Dear colleague,

The dispersion energy $U$ of a ground-state atom $A$ and a ground-state linear molecule $B$ depends on their distance $R$ and on the angle $\theta$ between the molecular axis and the line that joins them. I shall derive both dependences for you in eight problems, the last of which applies them to a model of H + H$_2$.

My premises are these. The two particles are in vacuum at zero temperature, with their nuclei held fixed. Their electrons are nonrelativistic, and spin is a spectator. Each particle has real wave functions, a nondegenerate orbital ground state and no permanent dipole moment. Each is small compared with $R$ and with the wavelengths of its transitions, so I neglect overlap and keep the electric-dipole coupling. I work to the lowest order of perturbation theory at which the energy depends on $R$.

I use Gaussian units, in which a polarizability is a volume; multiply it by $4\pi\varepsilon_0$ to get its SI value. The particles sit at $\mathbf r_A$ and $\mathbf r_B$, and $\mathbf r_A-\mathbf r_B=\mathbf R=R\,\mathbf n$ with $\mathbf n$ a unit vector. In the multipolar form of quantum electrodynamics the coupling is
\begin{equation}\label{eq:V}
V=-\mathbf d_A\cdot\mathbf E(\mathbf r_A)-\mathbf d_B\cdot\mathbf E(\mathbf r_B),
\end{equation}
where $\mathbf d_A$ and $\mathbf d_B$ are the dipole operators and $\mathbf E$ is the transverse displacement field. This form has no direct Coulomb term between the particles, and its self-energy terms belong to one particle each and do not depend on $R$.

Operators evolve in imaginary time as $O(\tau)=e^{H_0\tau/\hbar}Oe^{-H_0\tau/\hbar}$, with $H_0$ the uncoupled Hamiltonian. The symbol $\mathcal T$ puts later times to the left, and angle brackets denote the average in the uncoupled ground state. The transform of a function $\tilde g(\tau)$ is $g(iu)=\int_{-\infty}^{\infty}e^{iu\tau}\tilde g(\tau)\,d\tau$, where $u$ is a real angular frequency.

\subsection*{Problem 1. The response of one particle}

Let $|m\rangle$ be the excited states of a particle, $\hbar\omega_m$ their excitation energies and $\mathbf d^m=\langle0|\mathbf d|m\rangle$ the real transition dipoles. Find the transform of $\tilde\alpha_{ij}(\tau)=\hbar^{-1}\langle\mathcal T d_i(\tau)d_j(0)\rangle$, and give its form for the atom and for the linear molecule.

\textbf{Solution.} Insert a complete set of states, continuum included. The ground state drops out because it has no dipole moment, and you are left with $\tilde\alpha_{ij}(\tau)=\hbar^{-1}\sum_m d_i^m d_j^m e^{-\omega_m|\tau|}$. The transform of $e^{-\omega|\tau|}$ is $2\omega/(\omega^2+u^2)$, so
\begin{equation}\label{eq:alpha}
\alpha_{ij}(iu)=\frac{2}{\hbar}\sum_m\frac{\omega_m\,d_i^m d_j^m}{\omega_m^2+u^2}.
\end{equation}
This is the Kramers--Heisenberg polarizability at the imaginary frequency $iu$. It is real, symmetric and even in $u$, and each diagonal element is positive and falls from its static value as $|u|$ grows. For $N$ electrons of charge $-e_0$ and mass $m_e$, the Thomas--Reiche--Kuhn sum rule reads $(2/\hbar)\sum_m\omega_m(d_z^m)^2=Ne_0^2/m_e$ for any direction $z$. It fixes the tail
\begin{equation}\label{eq:tail}
\alpha_{zz}(iu)\to\frac{Ne_0^2}{m_eu^2}\qquad(u\to\infty).
\end{equation}

The ground state of the atom is spherically symmetric, so its tensor is $\alpha_A(iu)$ times the unit tensor $\mathbf 1$. The molecule is symmetric about its axis, a unit vector $\mathbf s$ with $\mathbf s\cdot\mathbf n=\cos\theta$. Its tensor therefore has one principal value $\alpha_\parallel$ along the axis and two equal values $\alpha_\perp$ across it:
\begin{equation}\label{eq:axial}
\boldsymbol\alpha_B=\alpha_\perp\mathbf 1+\Delta\,\mathbf s\mathbf s,\qquad
\Delta=\alpha_\parallel-\alpha_\perp,\qquad
S=\mathrm{Tr}\,\boldsymbol\alpha_B=\alpha_\parallel+2\alpha_\perp.
\end{equation}
With the Legendre polynomial $P_2(\cos\theta)=(3\cos^2\theta-1)/2$, its component along the line of centres is
\begin{equation}\label{eq:nan}
\mathbf n\cdot\boldsymbol\alpha_B\cdot\mathbf n=\alpha_\perp+\Delta\cos^2\theta=\tfrac13S+\tfrac23\Delta\,P_2(\cos\theta).
\end{equation}

\subsection*{Problem 2. The field between the particles}

Find the transform of the vacuum correlation function $\tilde D_{ij}(\tau)=\hbar^{-1}\langle\mathcal T E_i(\mathbf r_A,\tau)E_j(\mathbf r_B,0)\rangle$ for $R>0$.

\textbf{Solution.} In a quantization volume $\Omega$, with real polarization vectors $\boldsymbol\epsilon_{\mathbf k\lambda}$ and photon annihilation operators $a_{\mathbf k\lambda}$, the field is
\begin{equation}
\mathbf E(\mathbf r)=i\sum_{\mathbf k\lambda}\sqrt{\frac{2\pi\hbar ck}{\Omega}}\,\boldsymbol\epsilon_{\mathbf k\lambda}\left(a_{\mathbf k\lambda}e^{i\mathbf k\cdot\mathbf r}-a^\dagger_{\mathbf k\lambda}e^{-i\mathbf k\cdot\mathbf r}\right).
\end{equation}
Each mode contributes to the correlation function with the time factor $e^{-ck|\tau|}$, whose transform is $2ck/(c^2k^2+u^2)$. The sum over the two polarizations gives $\delta_{ij}-k_ik_j/k^2$. For $\Omega\to\infty$ you obtain
\begin{equation}
D_{ij}(iu)=4\pi\int\frac{d^3k}{(2\pi)^3}\,\frac{k^2\delta_{ij}-k_ik_j}{k^2+u^2/c^2}\,e^{i\mathbf k\cdot\mathbf R}
=\left(\partial_i\partial_j-\delta_{ij}\nabla^2\right)\frac{e^{-|u|R/c}}{R}.
\end{equation}
In the second step I replaced each $k_i$ in the numerator by $-i\partial_i$, a derivative with respect to $\mathbf R$, and used the Fourier integral of the Yukawa function. For $R>0$ the Laplacian multiplies that function by $u^2/c^2$. The remaining derivatives follow from $\partial_iR=n_i$ and $\partial_in_j=(\delta_{ij}-n_in_j)/R$. With $x=|u|R/c$ the result is
\begin{equation}\label{eq:D}
\mathbf D(iu)=-\frac{e^{-x}}{R^3}\left(p\,\mathbf 1-q\,\mathbf n\mathbf n\right),\qquad p=1+x+x^2,\qquad q=3+3x+x^2.
\end{equation}
At $u=0$ this is $(3\mathbf n\mathbf n-\mathbf 1)/R^3$, the tensor that gives the electrostatic field of a dipole. Retardation enters through the single variable $x$, the light travel time $R/c$ in units of $1/|u|$.

\subsection*{Problem 3. The energy as a frequency integral}

Express the $R$-dependent part of the ground-state energy, to fourth order in $V$, through $\boldsymbol\alpha_A$, $\boldsymbol\alpha_B$ and $\mathbf D$. Allow both particles to be anisotropic.

\textbf{Solution.} Propagation over a long imaginary time $\tau_0$ projects onto the coupled ground state, so the energy shift is
\begin{equation}\label{eq:shift}
\delta E=-\lim_{\tau_0\to\infty}\frac{\hbar}{\tau_0}\ln\left\langle\mathcal T\exp\left[-\frac1\hbar\int_0^{\tau_0}V(\tau)\,d\tau\right]\right\rangle.
\end{equation}
Average over the field first. The coupling \eqref{eq:V} is linear in the free field, and the dipole operators may be reordered freely under $\mathcal T$. By Wick's theorem the average of the exponential is then the exponential of half the mean square of its exponent. That square has an $AA$ part and a $BB$ part, neither of which depends on $R$. It also has two equal cross terms, which cancel the factor $1/2$ and give
\begin{equation}
X=\frac1\hbar\int_0^{\tau_0}\!d\tau_1\int_0^{\tau_0}\!d\tau_2\;\mathbf d_A(\tau_1)\cdot\tilde{\mathbf D}(\tau_1-\tau_2)\cdot\mathbf d_B(\tau_2).
\end{equation}

Now expand the logarithm and average over the particles. Through fourth order in $V$, a term linear in $X$ contains a single dipole operator of at least one particle, and it vanishes because there are no permanent moments. The leading $R$-dependent term is therefore $\frac12\langle\mathcal T X^2\rangle$. Its average factorizes into one two-point function for each particle, and Problem 1 supplies both. With repeated indices summed,
\begin{equation}
\tfrac12\langle\mathcal T X^2\rangle=\tfrac12\int d^4\tau\;\tilde\alpha^A_{ik}(\tau_1-\tau_3)\,\tilde D_{kl}(\tau_3-\tau_4)\,\tilde\alpha^B_{lj}(\tau_4-\tau_2)\,\tilde D_{ji}(\tau_2-\tau_1),
\end{equation}
where I used that all four tensors are symmetric and even in time.

The integrand is a closed chain of time differences. For large $\tau_0$ one time integration gives the factor $\tau_0$, and the convolution theorem turns the other three into $\int du/2\pi$, over the whole real line, of the product of the transforms. That product is even in $u$, so restricting the integral to $u>0$ cancels the factor $1/2$. Equation \eqref{eq:shift} gives
\begin{equation}\label{eq:master}
U=-\frac{\hbar}{2\pi}\int_0^\infty du\;\mathrm{Tr}\left[\boldsymbol\alpha_A(iu)\,\mathbf D(iu)\,\boldsymbol\alpha_B(iu)\,\mathbf D(iu)\right].
\end{equation}
No step has restricted the ratio of $R$ to the transition wavelengths.

\subsection*{Problem 4. The angular dependence}

Work out the trace in \eqref{eq:master} for two general symmetric tensors, and then for the atom and the linear molecule.

\textbf{Solution.} Insert \eqref{eq:D} and multiply out. The two unit tensors give $p^2\,\mathrm{Tr}(\boldsymbol\alpha_A\boldsymbol\alpha_B)$. Each of the two mixed terms gives $-pq\,\mathbf n\cdot\boldsymbol\alpha_A\cdot\boldsymbol\alpha_B\cdot\mathbf n$, since transposition exchanges the order of two symmetric tensors. The term with two dyads $\mathbf n\mathbf n$ splits into a product of scalars. Hence
\begin{equation}\label{eq:general}
\begin{split}
U=-\frac{\hbar}{2\pi R^6}\int_0^\infty du\;e^{-2x}\big[&p^2\,\mathrm{Tr}(\boldsymbol\alpha_A\boldsymbol\alpha_B)-2pq\;\mathbf n\cdot\boldsymbol\alpha_A\cdot\boldsymbol\alpha_B\cdot\mathbf n\\
&+q^2(\mathbf n\cdot\boldsymbol\alpha_A\cdot\mathbf n)(\mathbf n\cdot\boldsymbol\alpha_B\cdot\mathbf n)\big],
\end{split}
\end{equation}
with the polynomials
\begin{equation}\label{eq:poly}
\begin{aligned}
p^2&=1+2x+3x^2+2x^3+x^4,\\
pq&=3+6x+7x^2+4x^3+x^4,\\
q^2&=9+18x+15x^2+6x^3+x^4.
\end{aligned}
\end{equation}

For an isotropic atom the square bracket becomes $\alpha_A[p^2S+(q^2-2pq)\,\mathbf n\cdot\boldsymbol\alpha_B\cdot\mathbf n]$. Use \eqref{eq:nan} and collect the terms in $S$ and in $\Delta$. The integrand is then $2\alpha_A[Sf_0+\Delta f_2P_2(\cos\theta)]$, where
\begin{equation}\label{eq:f}
\begin{aligned}
f_0(x)&=\tfrac16e^{-2x}(3p^2-2pq+q^2)=e^{-2x}\left(1+2x+\tfrac53x^2+\tfrac23x^3+\tfrac13x^4\right),\\
f_2(x)&=\tfrac13e^{-2x}(q^2-2pq)=e^{-2x}\left(1+2x+\tfrac13x^2-\tfrac23x^3-\tfrac13x^4\right).
\end{aligned}
\end{equation}
At any distance allowed by my premises the energy thus has the form
\begin{equation}\label{eq:allR}
U=-\frac{W_0(R)+W_2(R)\,P_2(\cos\theta)}{R^6},
\end{equation}
with
\begin{equation}\label{eq:W}
W_0=\frac\hbar\pi\int_0^\infty\alpha_A\,S\,f_0\!\left(\frac{uR}{c}\right)du,\qquad
W_2=\frac\hbar\pi\int_0^\infty\alpha_A\,\Delta\,f_2\!\left(\frac{uR}{c}\right)du.
\end{equation}
The polarizabilities under the integrals are taken at $iu$. Since $P_2$ averages to zero over the sphere, $-W_0/R^6$ is the orientation average of $U$. I call $\Gamma(R)=W_2/W_0$ the relative anisotropy.

\subsection*{Problem 5. The near zone}

The near zone is the limit $R\omega_m/c\to0$ for the transitions of both particles, with $R$ still large compared with their sizes. Find $U$ there, bound its anisotropy, and check the prefactor against electrostatic perturbation theory.

\textbf{Solution.} The functions $f_0$ and $f_2$ are bounded and equal 1 at $x=0$. The products of polarizabilities are integrable by \eqref{eq:tail}. Dominated convergence therefore lets you put $x=0$ in \eqref{eq:W}, and
\begin{equation}\label{eq:near}
U=-\frac{C_6}{R^6}\left[1+G\,P_2(\cos\theta)\right],
\end{equation}
where
\begin{equation}\label{eq:C6G}
C_6=\frac\hbar\pi\int_0^\infty\alpha_A(\alpha_\parallel+2\alpha_\perp)\,du,\qquad
G=\frac{\int_0^\infty\alpha_A(\alpha_\parallel-\alpha_\perp)\,du}{\int_0^\infty\alpha_A(\alpha_\parallel+2\alpha_\perp)\,du}.
\end{equation}

To bound $G$, introduce one positive integral for each principal direction $\nu=\parallel,\perp$:
\begin{equation}\label{eq:I}
I_\nu=\frac\hbar\pi\int_0^\infty\alpha_A\alpha_\nu\,du,\qquad C_6=I_\parallel+2I_\perp,\qquad G=\frac{I_\parallel-I_\perp}{I_\parallel+2I_\perp}.
\end{equation}
It follows that $-1/2<G<1$. As $P_2$ lies between $-1/2$ and 1, the bracket in \eqref{eq:near} is positive, and the pair attracts at every angle. The bracket is $1+G$ in the collinear arrangement, $\theta=0$, and $1-G/2$ in the T-shaped one, $\theta=\pi/2$. If you know these two energies at one near-zone distance, you can recover both constants:
\begin{equation}\label{eq:invert}
C_6=-\frac{R^6}{3}\left[U(0)+2U(\pi/2)\right],\qquad G=\frac{2\left[U(0)-U(\pi/2)\right]}{U(0)+2U(\pi/2)}.
\end{equation}

For the check, partial fractions give, for positive $\omega$ and $\omega'$,
\begin{equation}\label{eq:lorentz}
\int_0^\infty\frac{\omega\omega'\,du}{(\omega^2+u^2)(\omega'^2+u^2)}=\frac{\pi}{2(\omega+\omega')}.
\end{equation}
Put \eqref{eq:alpha} and the static tensor $\mathbf D(0)$ into \eqref{eq:master}, and label the excited states of $A$ by $m$ and those of $B$ by $l$. Then \eqref{eq:lorentz} yields
\begin{equation}
U=-\sum_{m,l}\frac{\left[\mathbf d_A^m\cdot\mathbf D(0)\cdot\mathbf d_B^l\right]^2}{\hbar(\omega_m+\omega_l)}.
\end{equation}
This is the second-order energy of the electrostatic coupling $-\mathbf d_A\cdot\mathbf D(0)\cdot\mathbf d_B$, which confirms the sign and the factor in \eqref{eq:master}.

\subsection*{Problem 6. The far zone}

The far zone is the limit $R\omega_m/c\to\infty$ for the lowest dipole transition of each particle. Find $U$ there for general tensors, and then for the atom and the linear molecule.

\textbf{Solution.} Change the variable in \eqref{eq:general} to $x$, so that $du=c\,dx/R$ and the polarizabilities are taken at $icx/R$. They are bounded, and at fixed $x$ they tend to their static values. Dominated convergence lets you take those values out of the integral. What remains are the moments $\int_0^\infty x^je^{-2x}dx=j!/2^{j+1}$, which for $j=0,\dots,4$ are $1/2$, $1/4$, $1/4$, $3/8$ and $3/4$. With \eqref{eq:poly} they give
\begin{equation}
\int_0^\infty e^{-2x}p^2\,dx=\frac{13}{4},\qquad\int_0^\infty e^{-2x}pq\,dx=7,\qquad\int_0^\infty e^{-2x}q^2\,dx=\frac{63}{4}.
\end{equation}
The far-zone energy, with both tensors static, is therefore
\begin{equation}\label{eq:far}
\begin{split}
U=-\frac{\hbar c}{8\pi R^7}\big[&13\,\mathrm{Tr}(\boldsymbol\alpha_A\boldsymbol\alpha_B)-56\;\mathbf n\cdot\boldsymbol\alpha_A\cdot\boldsymbol\alpha_B\cdot\mathbf n\\
&+63\,(\mathbf n\cdot\boldsymbol\alpha_A\cdot\mathbf n)(\mathbf n\cdot\boldsymbol\alpha_B\cdot\mathbf n)\big].
\end{split}
\end{equation}
The extra power of $1/R$ comes from $du=c\,dx/R$: the range of frequencies that contribute shrinks as $c/R$. For two isotropic particles the bracket is $(39-56+63)\alpha_A\alpha_B$, and you have the Casimir--Polder energy $-23\hbar c\,\alpha_A\alpha_B/4\pi R^7$.

For the atom and the linear molecule the bracket is $\alpha_A[13S+7\,\mathbf n\cdot\boldsymbol\alpha_B\cdot\mathbf n]$, which by \eqref{eq:nan} equals $\alpha_A[46S+14\Delta P_2]/3$. Thus
\begin{equation}\label{eq:farlin}
U=-\frac{C_7}{R^7}\left[1+G_\infty P_2(\cos\theta)\right],\qquad C_7=\frac{23\hbar c}{12\pi}\,\alpha_A(0)S(0),
\end{equation}
with
\begin{equation}\label{eq:Ginf}
G_\infty=\frac{7}{23}\,\kappa,\qquad\kappa=\frac{\alpha_\parallel(0)-\alpha_\perp(0)}{\alpha_\parallel(0)+2\alpha_\perp(0)}.
\end{equation}
The atom has cancelled from $G_\infty$, so the relative anisotropy in the far zone is a property of the molecule. If $\alpha_\parallel$ and $\alpha_\perp$ share one frequency dependence, \eqref{eq:C6G} gives $G=\kappa$, and retardation then reduces the relative anisotropy by the factor $7/23$.

You can trace this factor to the weights \eqref{eq:f}, whose integrals over $x$ are $23/12$ for $f_0$ and $7/12$ for $f_2$. By \eqref{eq:D}, the principal values of $R^3e^x\mathbf D$ are $2(1+x)$ along $\mathbf n$ and $-p$ across it, and
\begin{equation}
f_2=\tfrac13e^{-2x}\left[4(1+x)^2-p^2\right]
\end{equation}
is proportional to the difference of their squares. The longitudinal coupling is the stronger one below $x=(1+\sqrt5)/2$, and the transverse coupling is the stronger one above. The near zone samples $f_2$ at $x=0$, whereas the far zone integrates over both signs of $f_2$, and the two ranges partly cancel.

\subsection*{Problem 7. Polarizabilities for the hydrogen pair}

From here on I use atomic units, $\hbar=m_e=e_0=1$, with lengths in Bohr radii $a_0$, energies in hartrees $E_h$ and polarizabilities in $a_0^3$. Find the static polarizability of the hydrogen atom. Then assume that each principal polarizability of the atom and of the molecule has a single resonance, fix its frequency by the sum rule, and evaluate $I_\parallel$ and $I_\perp$.

\textbf{Solution.} The atom has the Hamiltonian $H_A=-\frac12\nabla^2-1/r$ and the ground state $\psi_0=e^{-r}/\sqrt\pi$, of energy $-1/2$. A static field $F$ along $z$ adds $Fz$, and the first-order correction $F\psi_1$ obeys $(H_A+\frac12)\psi_1=-z\psi_0$. The substitution $\psi_1=-g(r)\,z\,\psi_0$ turns this into
\begin{equation}
-\frac12\left(g''+\frac{4g'}{r}\right)+g'+\frac gr=1,
\end{equation}
which is solved by $g=1+r/2$. The second-order energy is $F^2\langle\psi_0|z|\psi_1\rangle=-\frac12\alpha_A(0)F^2$. The angular average of $z^2$ is $r^2/3$, and the ground-state moments are $\langle r^2\rangle=3$ and $\langle r^3\rangle=15/2$, so
\begin{equation}
\alpha_A(0)=\frac23\left(\langle r^2\rangle+\frac12\langle r^3\rangle\right)=\frac92.
\end{equation}

With a single resonance, \eqref{eq:alpha} takes the first form below, and the tail \eqref{eq:tail} fixes the frequency:
\begin{equation}\label{eq:model}
\alpha_\nu(iu)=\frac{\alpha_\nu(0)}{1+u^2/\omega_\nu^2},\qquad\omega_\nu=\sqrt{\frac{N}{\alpha_\nu(0)}},\qquad\nu=A,\parallel,\perp.
\end{equation}
Here $N=1$ for the atom and $N=2$ for both directions in the molecule. The integral \eqref{eq:lorentz} now gives
\begin{equation}\label{eq:Imodel}
I_\nu=\frac12\,\alpha_A(0)\,\alpha_\nu(0)\,\frac{\omega_A\omega_\nu}{\omega_A+\omega_\nu},\qquad\nu=\parallel,\perp.
\end{equation}

For $\alpha_\parallel(0)>\alpha_\perp(0)$ you can place $G$ before computing it. Equation \eqref{eq:model} says that $1/\alpha_\nu(iu)=1/\alpha_\nu(0)+u^2/N$, so $\alpha_\parallel$ exceeds $\alpha_\perp$ at every $u$, and the ratio $\rho=I_\parallel/I_\perp$ exceeds 1. On the other hand $\omega_\parallel<\omega_\perp$, and the last factor in \eqref{eq:Imodel} grows with $\omega_\nu$, so $\rho<\alpha_\parallel(0)/\alpha_\perp(0)$. Now $G=(\rho-1)/(\rho+2)$ increases with $\rho$, and $\kappa$ is the same function of the static ratio. In this model, therefore, $0<G<\kappa$.

\subsection*{Problem 8. H + H$_2$}

Take an atom and a molecule of a partly dissociated hydrogen process gas. Represent H$_2$ by a model molecule with the assumed static values $\alpha_\parallel(0)=6.4$ and $\alpha_\perp(0)=4.6$ atomic units, and use \eqref{eq:model} for both particles. Find the near-zone and far-zone laws, the two principal energies at $R=0.5$ nm, and the passage from one law to the other. All the results are those of this model.

\textbf{Solution.} The resonance frequencies are $\omega_A=0.471$, $\omega_\parallel=0.559$ and $\omega_\perp=0.659$ atomic units. Equation \eqref{eq:Imodel} gives $I_\parallel=3.683$ and $I_\perp=2.845$ in units of $E_ha_0^6$. By \eqref{eq:I} the near-zone law is
\begin{equation}\label{eq:nearnum}
U=-\frac{9.37\,E_ha_0^6}{R^6}\left[1+0.0894\,P_2(\cos\theta)\right].
\end{equation}
Its anisotropy lies below the static value $\kappa=0.115$, as Problem 7 requires. At $R=0.5$ nm this law gives the dispersion energies $U(0)=-0.390$ meV and $U(\pi/2)=-0.342$ meV. To turn the molecule from the collinear to the T-shaped arrangement at that distance, you must supply $3GC_6/2R^6=0.0480$ meV against the dispersion torque.

The far-zone law needs the static values and the speed of light, $c=137.036$ atomic units, and is independent of the single-resonance assumption. With $S(0)=15.6$ atomic units, \eqref{eq:farlin} and \eqref{eq:Ginf} give
\begin{equation}\label{eq:farnum}
U=-\frac{5870\,E_ha_0^7}{R^7}\left[1+0.0351\,P_2(\cos\theta)\right].
\end{equation}
The orientation averages of the two laws are equal at $R=C_7/C_6=626\,a_0$, which is 33.1 nm.

Between the two zones I insert \eqref{eq:model} into \eqref{eq:W} and integrate numerically. In the table, $W_0/C_6$ is the orientation-averaged energy divided by its near-zone form, and $RW_0/C_7$ is the same energy divided by its far-zone form.

\begin{center}
\begin{tabular}{cccc}
\hline
$R$ (nm) & $W_0/C_6$ & $RW_0/C_7$ & $\Gamma=W_2/W_0$\\
\hline
0.5 & 1.000 & 0.015 & 0.0893\\
5 & 0.970 & 0.146 & 0.0870\\
30 & 0.675 & 0.611 & 0.0639\\
100 & 0.303 & 0.916 & 0.0423\\
1000 & 0.033 & 0.999 & 0.0352\\
\hline
\end{tabular}
\end{center}

The first row reproduces the strength and the anisotropy of \eqref{eq:nearnum} to better than one percent, and the last row does the same for \eqref{eq:farnum}. At 30 nm both limiting laws overestimate the average attraction, so there you need the integrals \eqref{eq:W}. The relative anisotropy falls from row to row and stays positive, which makes the collinear arrangement the lower in energy at each of these distances. For your model pair, the collinear attraction exceeds the T-shaped one by 14.0 percent in the near zone and by 5.36 percent in the far zone.

The relative anisotropy falls smoothly from its near-zone value $G=0.0894$ to its far-zone value $G_\infty=0.0351$, and it has covered about half of that drop at $R=C_7/C_6=33.1$ nm, where the orientation averages of the two laws are equal. The curve is $\Gamma(R)=W_2/W_0$ from the integrals \eqref{eq:W}, on a logarithmic scale of distance, for the single-resonance model with $\alpha_\parallel(0)=6.4$ and $\alpha_\perp(0)=4.6$ atomic units.

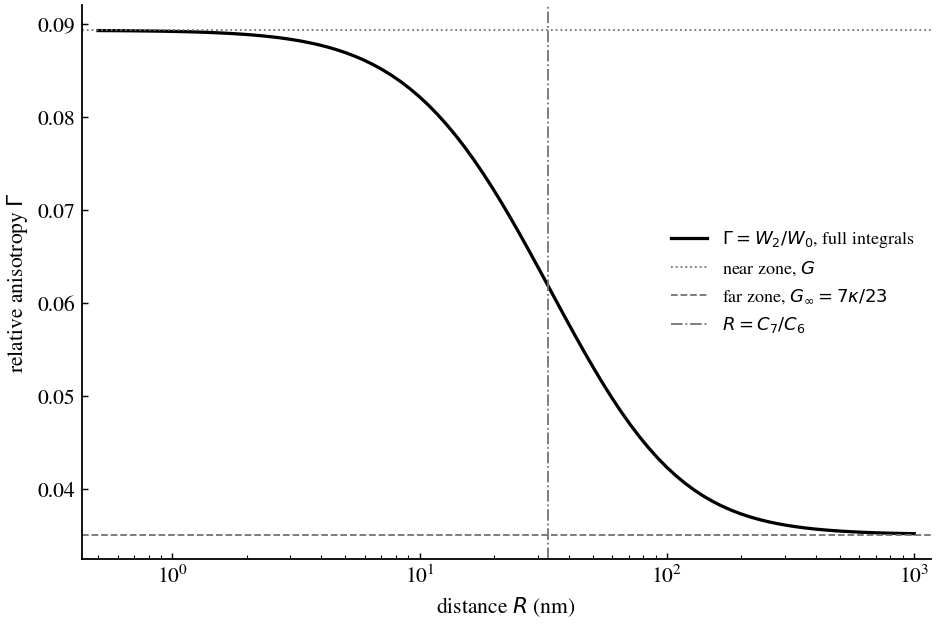

